\section*{Premises and conventions}

I want the energy needed to push a molecule through a ring of a silica network, with the ring treated as an opening in an elastic continuum. I write down everything the estimate rests on first.

\begin{enumerate}
\item The molecule is a rigid sphere of radius $r$. The doorway is replaced by a spherical cavity whose undeformed radius is $r_d<r$.
\item The medium around the cavity is infinite, homogeneous, isotropic and linearly elastic, with shear modulus $G>0$ and bulk modulus $K>0$. Strains are the infinitesimal ones, referred to the undeformed geometry.
\item With the doorway empty the medium is free of stress, and no load acts at infinity.
\item The contact between molecule and wall is frictionless. Adhesion, chemical bonding and surface energy are left out of the model.
\item On either side of the doorway the molecule sits in a cage that holds it without strain. This state is the zero of energy.
\item Each stage of the passage is described by one number, the radius $s$ of the opened cavity. It rises from $r_d$ to $r$ as the molecule enters and falls back as it leaves.
\item $G$, $r$ and $r_d$ do not depend on temperature.
\end{enumerate}

The barrier $E$ is the largest reversible work along this path. By the last premise the isothermal work has no temperature derivative, so it contains no entropy part, and free energy and energy of the strained medium are the same quantity.

I use $R$ for the distance from the cavity centre in the undeformed medium, $u(R)$ for the outward radial displacement, and
\begin{equation}
\delta=r-r_d
\end{equation}
for the final displacement of the wall. Tensile stress is positive. The pressure $p$ of the molecule on the wall is positive when it pushes outward.

\section*{The displacement field}

The cavity, the medium and the load are spherically symmetric, so I look for a purely radial displacement. A radial line element $dR$ is stretched to $dR+du$, and a circle of circumference $2\pi R$ is stretched to $2\pi(R+u)$. The principal strains are therefore
\begin{equation}
e_R=\frac{du}{dR},\qquad e_t=\frac{u}{R},
\end{equation}
where $e_t$ occurs twice, once for each tangential direction. The relative volume change is the trace
\begin{equation}
\theta=e_R+2e_t=\frac{du}{dR}+\frac{2u}{R}=\frac{1}{R^2}\frac{d}{dR}\left(R^2u\right).
\end{equation}

Hooke's law for an isotropic body gives
\begin{equation}
\sigma_R=\left(K-\tfrac23G\right)\theta+2Ge_R,\qquad
\sigma_t=\left(K-\tfrac23G\right)\theta+2Ge_t .
\end{equation}

For the force balance I cut a thin spherical shell in half. The radial stresses on its two faces act on the projected area $\pi R^2$, and the tangential stress acts on the cut ring of area $2\pi R\,dR$. Equilibrium of the half shell requires
\begin{equation}
\frac{d}{dR}\left(\pi R^2\sigma_R\right)=2\pi R\,\sigma_t
\quad\Longrightarrow\quad
\frac{d\sigma_R}{dR}+\frac{2}{R}\left(\sigma_R-\sigma_t\right)=0 .
\end{equation}

Now I insert Hooke's law. The terms with $2G$ combine to
\begin{equation}
2G\left[\frac{d^2u}{dR^2}+\frac{2}{R}\frac{du}{dR}-\frac{2u}{R^2}\right]=2G\,\frac{d\theta}{dR},
\end{equation}
because the bracket is the derivative of $\theta$. Together with the first term of $\sigma_R$ this leaves
\begin{equation}
\left(K+\tfrac43G\right)\frac{d\theta}{dR}=0 .
\end{equation}
The prefactor is positive, so $\theta$ is a constant, which I call $3B$. Then $d(R^2u)/dR=3BR^2$, and one integration gives
\begin{equation}
u(R)=BR+\frac{A}{R^2}.
\end{equation}

The radial stress of this field is
\begin{equation}
\sigma_R=3BK-\frac{4GA}{R^3}.
\end{equation}
It must vanish at infinity, hence $B=0$. The wall condition $u(r_d)=\delta$ then fixes $A=\delta r_d^2$:
\begin{equation}
u(R)=\delta\,\frac{r_d^2}{R^2},\qquad
e_R=-\frac{2\delta r_d^2}{R^3},\qquad
e_t=\frac{\delta r_d^2}{R^3}.
\end{equation}
The trace $e_R+2e_t$ is zero at every point outside the cavity. The medium changes shape there and keeps its volume to first order in the strain.

\section*{The stored energy}

The elastic energy density of an isotropic body splits into a volume part and a shear part. With $e'_{ij}$ for the strain after subtraction of one third of its trace,
\begin{equation}
w=\tfrac12K\theta^2+G\,e'_{ij}e'_{ij}.
\end{equation}
For principal strains $e_R,e_t,e_t$ the components of $e'$ are $\tfrac23(e_R-e_t)$ once and $-\tfrac13(e_R-e_t)$ twice. The sum of their squares is $\tfrac23(e_R-e_t)^2$, so
\begin{equation}
w=\tfrac12K\theta^2+\tfrac23G\,(e_R-e_t)^2 .
\end{equation}

In the field just found $\theta=0$ and $e_R-e_t=-3\delta r_d^2/R^3$. The density becomes
\begin{equation}
w=\frac{6G\delta^2r_d^4}{R^6}.
\end{equation}
I integrate over the medium outside the cavity:
\begin{equation}
E=\int_{r_d}^{\infty}4\pi R^2\,w\,dR
=24\pi G\delta^2r_d^4\int_{r_d}^{\infty}\frac{dR}{R^4}
=24\pi G\delta^2r_d^4\,\frac{1}{3r_d^3}.
\end{equation}
The result is
\begin{equation}
\boxed{\,E=8\pi G\,r_d\,(r-r_d)^2\,}
\end{equation}

With a finite upper limit $s_1$ in place of infinity, the same integral gives the energy stored between the wall and the radius $s_1$:
\begin{equation}
E(R<s_1)=E\left(1-\frac{r_d^3}{s_1^3}\right).
\end{equation}
Half of the energy lies within $R=2^{1/3}r_d$. The continuum premise is thus needed right at the wall of the doorway.

\section*{The same energy as work on the wall}

I check the factor $8\pi$ by a second route. When the wall has moved by $x$, the pressure on it is
\begin{equation}
p(x)=-\sigma_R(r_d)=\frac{4Gx}{r_d}.
\end{equation}
It is positive for $x>0$, so the wall presses against the molecule and contact is kept without adhesion. In linear theory the load acts on the undeformed area $4\pi r_d^2$, and the work is
\begin{equation}
E=\int_0^{\delta}4\pi r_d^2\,\frac{4Gx}{r_d}\,dx
=16\pi Gr_d\,\frac{\delta^2}{2}=8\pi Gr_d\,\delta^2 .
\end{equation}
This agrees with the stored energy. The integrand is positive, so the energy grows steadily as the cavity radius $s$ goes from $r_d$ to $r$. The top of the path is the fully opened doorway, and $E$ is the barrier.

\section*{Why the bulk modulus drops out}

The modulus $K$ multiplies $\theta^2$, and $\theta$ vanishes. I did not impose this; equilibrium selected it. To see what selects it, I compare the solution with other radial fields that meet the same wall condition and vanish at infinity:
\begin{equation}
u_n(R)=\delta\left(\frac{r_d}{R}\right)^n,\qquad n>\tfrac12 .
\end{equation}
The bound on $n$ makes the energy integral converge. Here $e_R=-n\,u_n/R$ and $e_t=u_n/R$, which gives $\theta=(2-n)u_n/R$ and $e_R-e_t=-(n+1)u_n/R$. The radial integral is
\begin{equation}
\int_{r_d}^{\infty}4\pi R^2\,\frac{u_n^2}{R^2}\,dR=\frac{4\pi r_d\,\delta^2}{2n-1},
\end{equation}
and the energy follows as
\begin{equation}
E_n=\frac{4\pi r_d\delta^2}{2n-1}\left[\tfrac12K(n-2)^2+\tfrac23G(n+1)^2\right].
\end{equation}
With the identity $(n+1)^2=3(2n-1)+(n-2)^2$ this turns into
\begin{equation}
E_n=8\pi Gr_d\delta^2+2\pi r_d\delta^2\left(K+\tfrac43G\right)\frac{(n-2)^2}{2n-1}.
\end{equation}
The second term is positive unless $n=2$. Within this family, every departure from the volume-preserving field costs energy, and the cost carries the bulk modulus. At the minimum the cost is zero and $K$ disappears.

\section*{The role of the infinite medium}

The step $B=0$ used the absence of an outer boundary. I now let the medium end at a free spherical surface of radius $b>r_d$ to see what that premise does. The surface carries no load, so
\begin{equation}
\sigma_R(b)=3BK-\frac{4GA}{b^3}=0
\quad\Longrightarrow\quad
B=\frac43\,\frac{GA}{Kb^3}.
\end{equation}
I abbreviate $\varphi=r_d^3/b^3$. The wall condition $Br_d+A/r_d^2=\delta$ gives
\begin{equation}
A=\frac{\delta r_d^2}{1+\tfrac43\,G\varphi/K},
\end{equation}
and the pressure on the wall is
\begin{equation}
p=\frac{4GA}{r_d^3}-3BK=\frac{4GA}{r_d^3}\,(1-\varphi).
\end{equation}
The response is linear and the outer surface does no work, so the stored energy is half the final force times the displacement:
\begin{equation}
E_b=\tfrac12\,4\pi r_d^2\,p\,\delta
=8\pi Gr_d\delta^2\;\frac{1-\varphi}{1+\tfrac43\,G\varphi/K} .
\end{equation}
For finite $b$ the energy depends on $K$ and is lower than in the infinite medium. For $b\to\infty$ the fraction tends to one and the boxed result returns. The independence of $K$ thus follows from two things together: the equilibrium field of the cavity and an infinite medium with no load at infinity.

\section*{Dependence on the two radii}

The logarithmic derivatives of the boxed result are
\begin{equation}
\frac{\partial\ln E}{\partial\ln r}=\frac{2r}{r-r_d},\qquad
\frac{\partial\ln E}{\partial\ln r_d}=\frac{r-3r_d}{r-r_d}.
\end{equation}
Both grow in magnitude without bound as $r_d$ approaches $r$, because the barrier depends on a small difference of two radii. At fixed $r$ the barrier falls with a wider doorway as long as $r_d>r/3$. For $r_d<r/3$ the formula has the opposite slope, and a narrower doorway would cost less. I want to know whether this reversal survives at finite strain.

\section*{A comparison at finite strain}

The wall strain is $\delta/r_d$ in the tangential directions and $-2\delta/r_d$ in the radial one. When $\delta$ is a sizeable part of $r_d$, the small-strain premise is strained itself. I therefore work out one model in which the deformation may be large: an incompressible neo-Hookean solid with the same shear modulus. Its energy per undeformed volume, for principal stretches $\lambda_1,\lambda_2,\lambda_3$ with product one, is
\begin{equation}
W=\tfrac12G\left(\lambda_1^2+\lambda_2^2+\lambda_3^2-3\right).
\end{equation}

A shell that starts at $R$ ends at $\rho$. Since volume is conserved,
\begin{equation}
\rho^3-R^3=r^3-r_d^3\equiv C .
\end{equation}
The tangential stretch is $\lambda=\rho/R$ and the radial one is $\lambda^{-2}$. Hence
\begin{equation}
W(\lambda)=\tfrac12G\left(\lambda^{-4}+2\lambda^2-3\right),\qquad R^3=\frac{C}{\lambda^3-1}.
\end{equation}
For $\lambda=1+e$ with small $e$ this is $6Ge^2$ to leading order, the same density as in the linear calculation.

The stretch falls from $\Lambda=r/r_d$ at the wall to one at infinity. I integrate the energy by parts. The boundary term at infinity vanishes, since $W$ decays as $R^{-6}$:
\begin{equation}
E_{\rm nH}=4\pi\int_{r_d}^{\infty}W R^2dR
=\frac{4\pi}{3}\left[-r_d^3W(\Lambda)+C\int_1^{\Lambda}\frac{W'(\lambda)}{\lambda^3-1}\,d\lambda\right].
\end{equation}
The derivative is $W'=2G(\lambda^6-1)/\lambda^5$, and the factor $\lambda^3-1$ cancels:
\begin{equation}
\int_1^{\Lambda}2G\left(\lambda^{-2}+\lambda^{-5}\right)d\lambda
=G\left(\frac52-\frac{2}{\Lambda}-\frac{1}{2\Lambda^4}\right).
\end{equation}
With $C=r_d^3(\Lambda^3-1)$ I collect the terms:
\begin{equation}
E_{\rm nH}=4\pi Gr_d^3\left(\frac56\Lambda^3-\Lambda^2+\frac{1}{2\Lambda}-\frac13\right).
\end{equation}
The parenthesis contains the factor $(\Lambda-1)^2$. Pulling it out, and using $r_d^2(\Lambda-1)^2=\delta^2$, I get
\begin{equation}
E_{\rm nH}=8\pi Gr_d\,(r-r_d)^2\,f(\Lambda),\qquad
f(\Lambda)=\frac{1}{12}\left(5\Lambda+4+\frac{3}{\Lambda}\right).
\end{equation}

The factor tends to one for $\Lambda\to1$, which recovers the linear result. For $\Lambda>1$,
\begin{equation}
f-1=\frac{(\Lambda-1)(5\Lambda-3)}{12\Lambda}>0,
\end{equation}
so this nonlinear solid has the higher barrier. Its slope with respect to the doorway radius is
\begin{equation}
\frac{\partial E_{\rm nH}}{\partial r_d}=-\frac{4\pi G}{r}\,(r-r_d)\left(r^2+r\,r_d+2r_d^2\right)<0
\end{equation}
for all $r_d<r$. The reversal below $r_d=r/3$ is absent here, so it is not shared by this finite-strain model.

The doorway radius, as the ratio $r_d/r$, is varied in the plot at fixed $r$ and $G$, with both barriers in units of $Gr^3$. The linear barrier has its maximum at $r_d=r/3$ and drops to zero for narrower doorways, while the neo-Hookean one keeps rising as the doorway narrows. The two curves merge as $r_d$ approaches $r$.

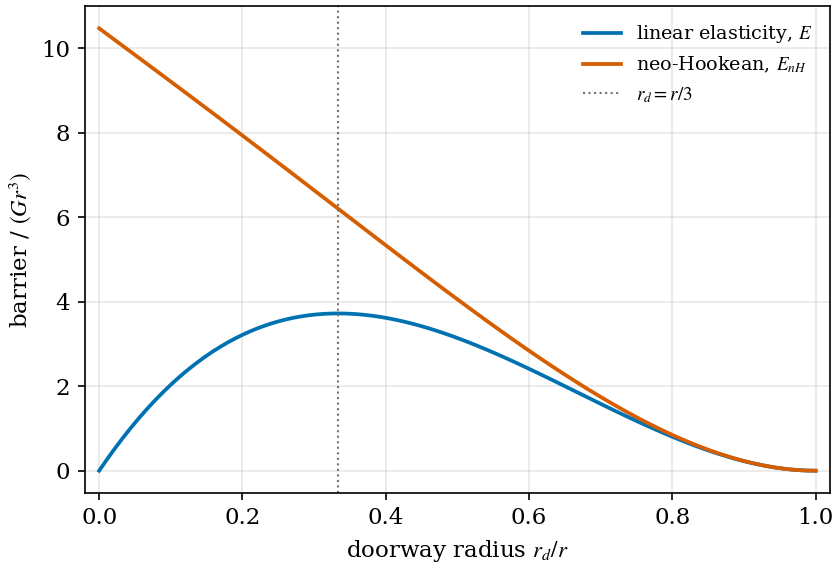

\section*{Numerical illustration: N$_2$ at a doorway in model fused silica}

I take N$_2$ as a sphere of effective radius $r=0.16$ nm and the doorway radius as $r_d=0.12$ nm. For the glass I use a model medium with an assumed shear modulus $G=30$ GPa. The energies below are those of this model. The wall has to move by
\begin{equation}
\delta=r-r_d=0.040\ \mathrm{nm},
\end{equation}
and the barrier is
\begin{equation}
E=8\pi Gr_d\delta^2=0.904\ \mathrm{eV}.
\end{equation}

The tangential strain at the wall is $0.333$ and the radial strain is $-0.667$. The pressure on the fully opened wall is $4G\delta/r_d=40$ GPa. Half of the energy is stored within $0.151$ nm of the cavity centre, measured in the undeformed medium.

At these radii $\partial\ln E/\partial\ln r=8.0$ and $\partial\ln E/\partial\ln r_d=-5.0$. To first order, an increase of the molecular radius by one percent raises the barrier by 8.0 percent, and the same relative widening of the doorway lowers it by 5.0 percent.

For the finite-strain comparison the wall stretch is $\Lambda=1.33$ and the factor is $f=1.08$. The neo-Hookean solid with the same assumed $G$ therefore gives
\begin{equation}
E_{\rm nH}=0.973\ \mathrm{eV}.
\end{equation}